# Squeezing a frit seal line: which force does the frit carry?

A model bismuth borate seal line starts 150 µm wide and 10 µm high, with an assumed constant Newtonian viscosity of 10⁴ Pa s. Separate straight lines of this kind, of total length $L$ = 20 m, join two wafers of diameter 200 mm. The tool presses with $W$ = 1000 N for 60 s. What is the final height?

**Premises.** The wafers stay rigid, flat and parallel. The frit is incompressible, wets both without slip, and keeps its cross-section area $S = wh$, where $w$ is the width and $h$ the height. Each line is long, its ends are neglected, and $h \ll w$. Inertia, weight and capillary forces are neglected. Pressure $p$ is measured relative to the surrounding gas, so $p=0$ at both edges. The lines carry the whole tool force.

With $F$ the constant force per length of line, the law derived below is

$$h^{-5} = h_0^{-5} + \frac{5Ft}{\eta S^3}.$$

## Wrong attempt

**This attempt is wrong.** It spreads the tool force over the wafer area $A$:

$$P = \frac{W}{A}, \qquad F_{\text{wrong}} = P\,w_0 .$$

This gives $P$ = 31.8 kPa and $F_{\text{wrong}}$ = 4.77 N/m. With $S = w_0h_0$ = 1500 µm², the thinning law yields a final height of 7.18 µm. **This answer is wrong.**

> **Stop and predict.** Multiply $F_{\text{wrong}}$ by the total line length. What force should come out, and what does?

## The symptom

The lines should support all of $W$ = 1000 N. Instead,

$$F_{\text{wrong}}L = W\,\frac{Lw_0}{A},$$

which is 95.5 N, or 9.55 % of the tool force. The remainder has been assigned to the open area between the lines, where there is no frit to carry it.

## The faulty line

The fault is $P=W/A$, used as the pressure on the frit. The vertical force balance involves the frit lines:

$$W = FL \quad\Longrightarrow\quad F=\frac{W}{L}.$$

Hence $F$ = 50 N/m. The initial mean pressure on the frit is $W/(Lw_0)$ = 333 kPa.

## The mended derivation

Let $x$ run across the line from its centre and $z$ upward from the lower wafer. For $h\ll w$, the pressure is uniform over the height, and the no-slip velocity is

$$u = \frac{1}{2\eta}\frac{dp}{dx}\,z(z-h).$$

Integrating over $z$ gives the volume flux per length of line:

$$q = -\frac{h^3}{12\eta}\frac{dp}{dx}.$$

> **Stop and predict.** The upper wafer descends at speed $V=-dh/dt$. How much frit must cross the position $x$?

The wafer displaces a volume $Vx$ per time and length between the centre and $x$, so $q=Vx$. Using $p(\pm w/2)=0$,

$$p(x)=\frac{6\eta V}{h^3}\left(\frac{w^2}{4}-x^2\right).$$

The force per length is the integral of this pressure:

$$F=\int_{-w/2}^{w/2}p\,dx=\frac{\eta V w^3}{h^3}.$$

> **Stop and predict.** Replace $w$ by $S/h$. Which power of $h$ controls the thinning rate?

The substitution gives a sixth power:

$$\frac{dh}{dt}=-\frac{F h^6}{\eta S^3}.$$

Separating variables and integrating from $h_0$ at $t=0$ gives

$$h^{-5}=h_0^{-5}+\frac{5Ft}{\eta S^3}.$$

When the time term dominates $h_0^{-5}$,

$$h\to\left(\frac{\eta S^3}{5Ft}\right)^{1/5},\qquad
w=\frac{S}{h}\to\left(\frac{5FS^2t}{\eta}\right)^{1/5}.$$

Thus the height falls as $t^{-1/5}$ and the width grows as $t^{1/5}$.

With $F=W/L$, the full law gives a final height of **4.66 µm** and a final width of **322 µm** for this model.

## The size of the error

| Quantity | Wrong force | Correct force |
|---|---:|---:|
| Force per length (N/m) | 4.77 | 50 |
| Final height (µm) | 7.18 | 4.66 |
| Final width (µm) | 209 | 322 |

The wrong height is too large by 54.0 %, and the wrong width is too small by 35.1 %.

> **Stop and predict.** If the correct final height is the target, by what factor does the wrong force lengthen the predicted pressing time?

Solving the law for time gives

$$t=\frac{\eta S^3}{5F}\left(h^{-5}-h_0^{-5}\right).$$

For a fixed target height, time is inversely proportional to force. The wrong time is therefore too long by the factor

$$\frac{F}{F_{\text{wrong}}}=\frac{A}{Lw_0},$$

which is 10.5 here. The wrong calculation asks for 628 s where the correct one needs 60 s.

The two thinning curves have the same shape, but the one for the wrong force lies to the right and meets the target height of 4.66 µm only at 628 s, instead of 60 s. Plotted is the height $h$ against the pressing time $t$ on a logarithmic axis, for a line starting 150 µm wide and 10 µm high, with $\eta$ = 10⁴ Pa s, $L$ = 20 m, $W$ = 1000 N and a wafer diameter of 200 mm.

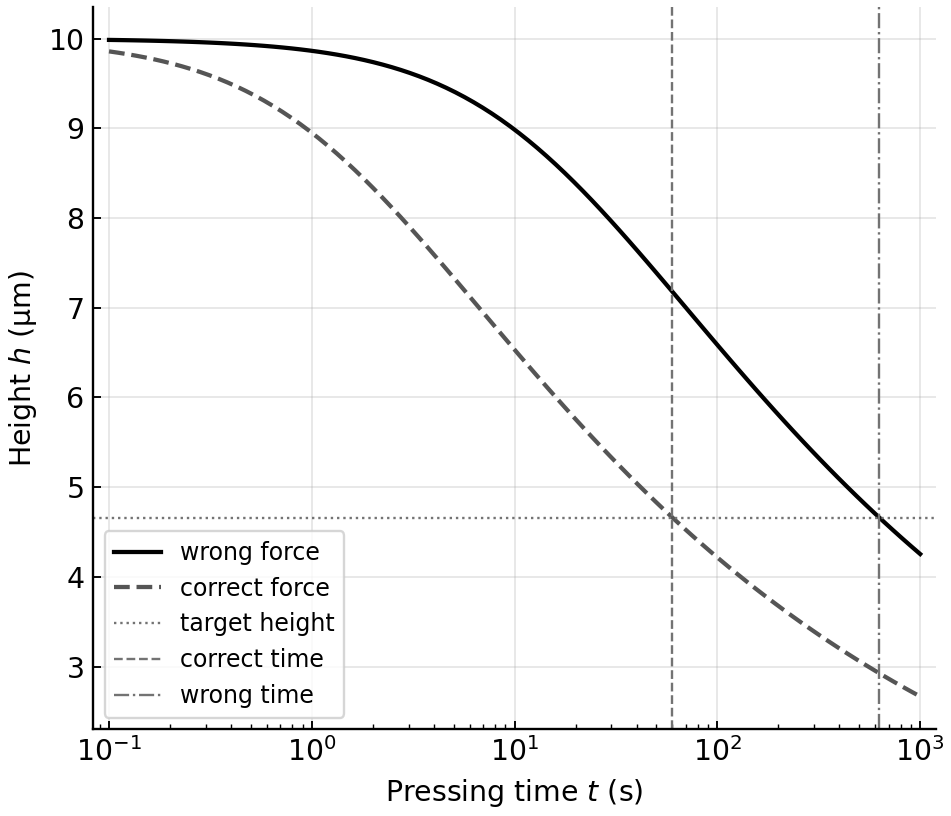

